# Reading capacitance and loss from a charge–voltage loop

The figure plots signal charge against signal voltage for a modelled reverse-biased silicon p⁺n diode at 25 K. Two grey lines cross at the origin: a steep dashed one for the depletion layer alone, and a nearly flat dash-dotted one for plates a wafer apart. Three ellipses, also centred there, run anticlockwise: blue (10 kHz) is narrow and steep, pink (100 kHz) broad and less tilted, green (1 MHz) low and almost level. Circles mark the loops at the +1 mV voltage peak, descending from blue to green. Squares mark them a quarter period later, at zero voltage: about 0.6 pC on blue, 1.2 on pink and 0.3 on green.

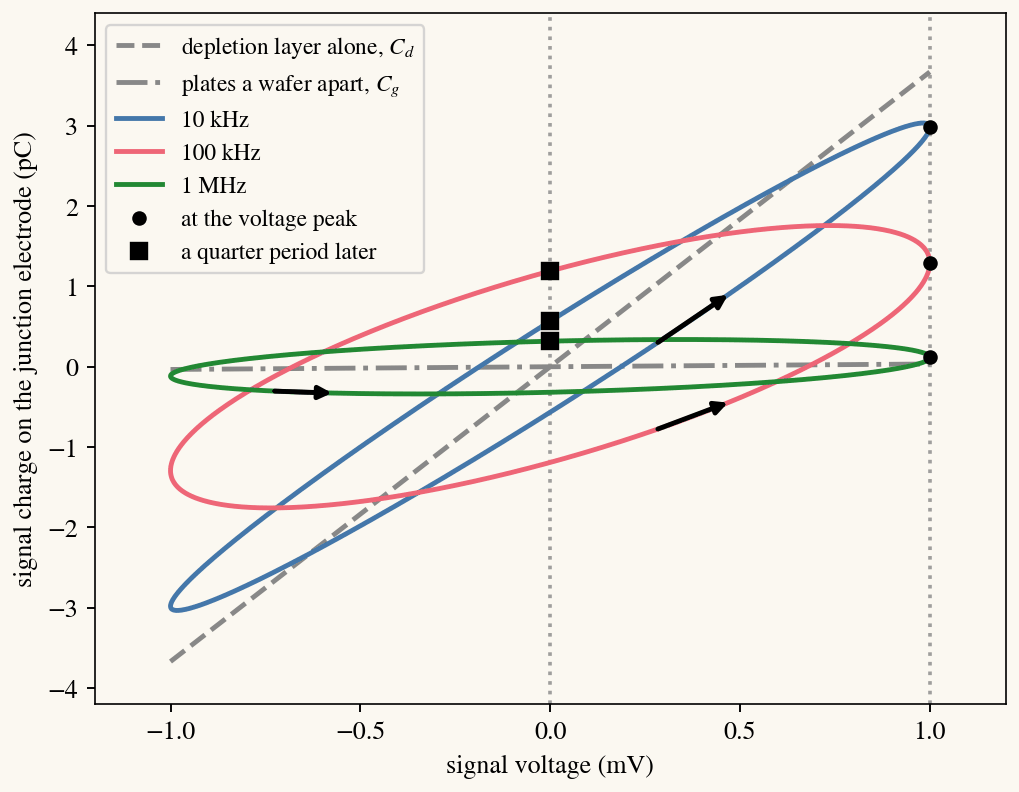

Phase-sensitive detection separates these two readings. At the voltage peak, each circle's height in pC is the parallel capacitance in nF. It falls with frequency as the cold bulk screens the field less well.

The quarter-period reading gives the loss. Multiplied by $\pi \times 1$ mV, a square's height becomes the loop's area, the energy dissipated per cycle: about 3.8 fJ for pink, the largest of the three. Green nevertheless dissipates about $10 \times 0.3/1.2 = 2.5$ times pink's power, because it completes ten times as many cycles per second.